# Plasmon dispersion of a gated channel at arbitrary wavelength

**Result.** A sheet of mobile electrons lies between a thick substrate (permittivity $\varepsilon_s$) and a barrier (permittivity $\varepsilon_b$, thickness $d$) that carries an ideal metal gate. Its plasma waves obey

$$\omega^2=\frac{e^2 n_s k}{m\,[\varepsilon_s+\varepsilon_b\coth(kd)]}.$$

## Conventions and premises

SI units are used. Permittivities are absolute, $e>0$ is the elementary charge, and an electron carries $-e$. The wave runs along $x$ with wave number $k=2\pi/\lambda>0$ and angular frequency $\omega>0$.

1. **Geometry.** The substrate fills $z<0$, the sheet is the plane $z=0$, the barrier fills $0<z<d$, and the gate surface is $z=d$. All layers are unbounded along $x$ and $y$.
2. **Fields.** Retardation is neglected, so $\mathbf E=-\nabla\phi$. Both permittivities are real and independent of frequency. The oscillating charge resides in the sheet and on the gate surface; charge in the depleted substrate stays fixed.
3. **Gate.** The metal is an equipotential held at a constant voltage.
4. **Electrons.** They have areal density $n_s$ and isotropic in-plane mass $m$. Pressure and collisions are neglected.
5. **Steady state.** The density is uniform and there is no drift. The wave is treated to first order in its amplitude.

Each oscillating quantity is the real part of a complex amplitude times $e^{i(kx-\omega t)}$. The amplitudes are $\Phi(z)$ for the potential, $N$ for the areal density and $V$ for the velocity along $x$.

## Step 1: potential in the two dielectrics

Neither dielectric contains oscillating charge, so Laplace's equation holds in each:

$$\Phi''(z)=k^2\Phi(z).$$

The solutions are combinations of $e^{kz}$ and $e^{-kz}$. Let $\Phi_0=\Phi(0)$, which is common to both sides because the potential is continuous across a charged sheet.

- In the substrate, $\Phi$ must stay bounded as $z\to-\infty$. This removes $e^{-kz}$ and leaves $\Phi=\Phi_0e^{kz}$.
- In the barrier, the constant gate voltage requires $\Phi(d)=0$. With $\Phi(0)=\Phi_0$ this gives

$$\Phi(z)=\Phi_0\,\frac{\sinh[k(d-z)]}{\sinh(kd)}.$$

## Step 2: charge and potential of the sheet

The slopes on the two sides of the sheet are

$$\Phi'(0^-)=k\Phi_0,\qquad \Phi'(0^+)=-k\coth(kd)\,\Phi_0.$$

Gauss's law equates the jump of $D_z=-\varepsilon\Phi'$ to the oscillating sheet charge $-eN$:

$$-\varepsilon_b\Phi'(0^+)+\varepsilon_s\Phi'(0^-)=-eN.$$

Inserting the slopes gives

$$C_k\Phi_0=-eN,\qquad C_k=k\,[\varepsilon_s+\varepsilon_b\coth(kd)]. \tag{1}$$

$C_k$ is a capacitance per area at wave number $k$. The substrate and the barrier contribute to it in parallel.

## Step 3: response of the electrons

Let $n$ and $v$ be the full density and velocity. Number conservation and Newton's law read

$$\partial_t n+\partial_x(nv)=0,\qquad m(\partial_t v+v\,\partial_x v)=e\,\partial_x\phi\big|_{z=0}.$$

The force has a plus sign because $-eE_x=+e\,\partial_x\phi$. The steady potential does not depend on $x$ and exerts no force along the channel.

Write $n=n_s+n_1$ and $v=v_1$. The products $n_1v_1$ and $v_1\partial_xv_1$ are of second order and drop out:

$$-i\omega N+ikn_sV=0,\qquad -i\omega mV=ike\Phi_0.$$

The second equation gives $V=-ek\Phi_0/(m\omega)$. The first then gives

$$N=\frac{n_skV}{\omega}=-\frac{e n_sk^2}{m\omega^2}\,\Phi_0. \tag{2}$$

## Step 4: self-consistency

Substitute (2) into (1):

$$C_k\Phi_0=\frac{e^2n_sk^2}{m\omega^2}\,\Phi_0.$$

If $\Phi_0=0$, then $V=N=0$ and there is no wave. For a wave, divide by $\Phi_0$:

$$\boxed{\;\omega^2=\frac{e^2n_sk^2}{mC_k}=\frac{e^2n_sk}{m\,[\varepsilon_s+\varepsilon_b\coth(kd)]}\;} \tag{3}$$

**Energy check.** The time-averaged field energy per area is

$$\frac14\int_{-\infty}^{d}\varepsilon\left(|\Phi'|^2+k^2|\Phi|^2\right)dz=\frac14C_k|\Phi_0|^2.$$

Here the substrate integral contributes $\varepsilon_sk|\Phi_0|^2$ and the barrier integral $\varepsilon_bk\coth(kd)|\Phi_0|^2$, each before the factor $1/4$. The averaged kinetic energy per area is

$$\frac14mn_s|V|^2=\frac{e^2n_sk^2}{4m\omega^2}|\Phi_0|^2.$$

By (3) the two averages are equal.

## Step 5: long and short waves

Set $u=kd$ and $r=\varepsilon_s/\varepsilon_b$, and define the speed

$$s=\sqrt{\frac{e^2n_sd}{m\varepsilon_b}}.$$

Then (3) becomes

$$\omega^2=\frac{s^2k^2}{u\,(r+\coth u)}. \tag{4}$$

**Gated limit.** For small $u$, $u\coth u=1+u^2/3+\dots$. The denominator of (4) is therefore $1+ru+u^2/3+\dots$, and

$$\omega=sk\left[1-\frac{ru}{2}+O(u^2)\right].$$

The linear wave $\omega=sk$ follows when both $kd\ll1$ and $kd\,\varepsilon_s/\varepsilon_b\ll1$. For $\varepsilon_s>\varepsilon_b$ the second condition is the stricter one.

**Ungated limit.** Since $\coth u=1+2/(e^{2u}-1)$,

$$\varepsilon_s+\varepsilon_b\coth u=(\varepsilon_s+\varepsilon_b)\left[1+\frac{2\varepsilon_b}{(\varepsilon_s+\varepsilon_b)(e^{2u}-1)}\right].$$

For $kd\gg1$ the second term in the bracket vanishes exponentially, which leaves the square-root law

$$\omega_\infty=\sqrt{\frac{e^2n_sk}{m(\varepsilon_s+\varepsilon_b)}}.$$

**Both limits are upper bounds.** For $u>0$, $\tanh u<u$ gives $u\coth u>1$, so (4) yields $\omega<sk$. Also $\coth u>1$, so (3) yields $\omega<\omega_\infty$.

**Crossover.** The two limiting curves meet where $sk=\omega_\infty$, that is, at $u=1/(1+r)$. The corresponding wavelength is

$$\lambda_c=2\pi d\left(1+\frac{\varepsilon_s}{\varepsilon_b}\right).$$

## Step 6: local exponent

Let $p=d\ln\omega/d\ln k$. It equals the ratio of group velocity $d\omega/dk$ to phase velocity $\omega/k$. Taking the logarithm of (3) and differentiating, with $d(\coth u)/du=-1/\sinh^2u$, gives

$$p=\frac12\left[1+\frac{u}{\sinh^2u\,(r+\coth u)}\right]. \tag{5}$$

The fraction is positive. It is smaller than $u/(\sinh u\cosh u)$ because $r>0$, and that quantity is below 1 because $\sinh u>u$ and $\cosh u>1$. Hence $1/2<p<1$. The exponent tends to 1 as $u\to0$ and to $1/2$ as $u\to\infty$, as the two limits of Step 5 require.

## Numerical illustration: silicon inversion layer under a thin oxide

The substrate is silicon with relative permittivity 11.7 (compiled static value at 300 K, Ioffe Institute), used as the frequency-independent $\varepsilon_s/\varepsilon_0$ of premise 2. The barrier is a model SiO₂ layer with an assumed relative permittivity of 4. The electrons have an assumed in-plane mass of 0.2 free-electron masses.

The given conditions are an oxide thickness of 10 nm, a density of 5 × 10¹² cm⁻² and a plasmon wavelength of 200 nm.

First, $kd=2\pi d/\lambda$ = 0.314. The oxide term $(\varepsilon_b/\varepsilon_0)\coth(kd)$ is 13.1, so the bracket in (3), divided by $\varepsilon_0$, is 24.8. With $f=\omega/2\pi$ the formulas give:

| Quantity | Value |
|---|---|
| $f$ from the full dispersion (3) | 5.05 THz |
| $f$ from the gated limit $sk$ | 7.05 THz |
| $f$ from the ungated limit $\omega_\infty$ | 6.35 THz |
| Crossover wavelength $\lambda_c$ | 247 nm |
| Local exponent $p$ from (5) | 0.748 |

The gated limit exceeds the full result by 40 % and the ungated limit exceeds it by 26 %. These frequencies belong to the model with its assumed mass and oxide permittivity.

The plasmon wavelength $\lambda$ is varied in the plot of $f$ from the full dispersion (3) and from its two limits, at a fixed oxide thickness of 10 nm, a density of 5 × 10¹² cm⁻², a mass of 0.2 free-electron masses and relative permittivities of 11.7 and 4 for substrate and oxide. The full curve stays below both limits, approaching the ungated one at short wavelengths and the gated one at long wavelengths. The limits cross at $\lambda_c$ = 247 nm, where the full curve bends gradually from one to the other.

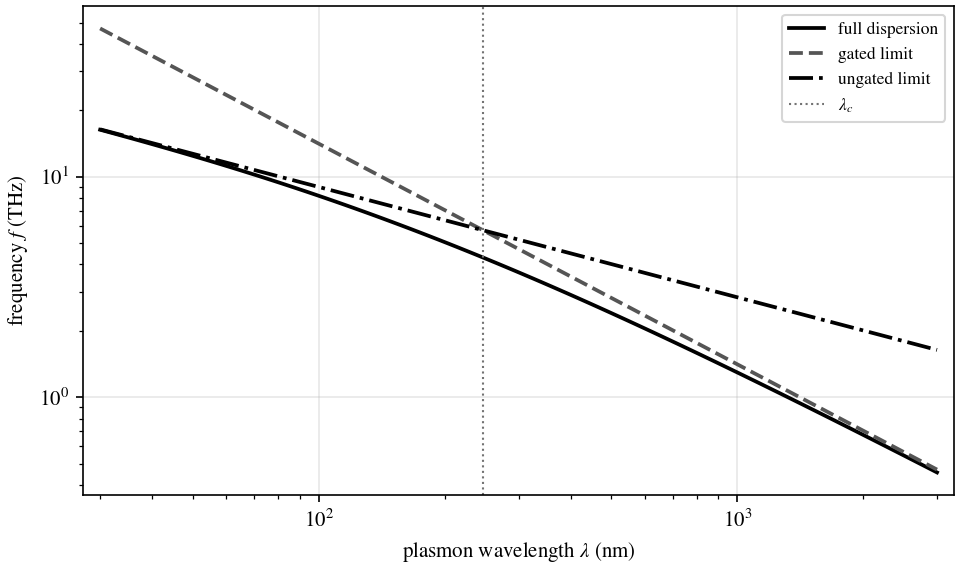

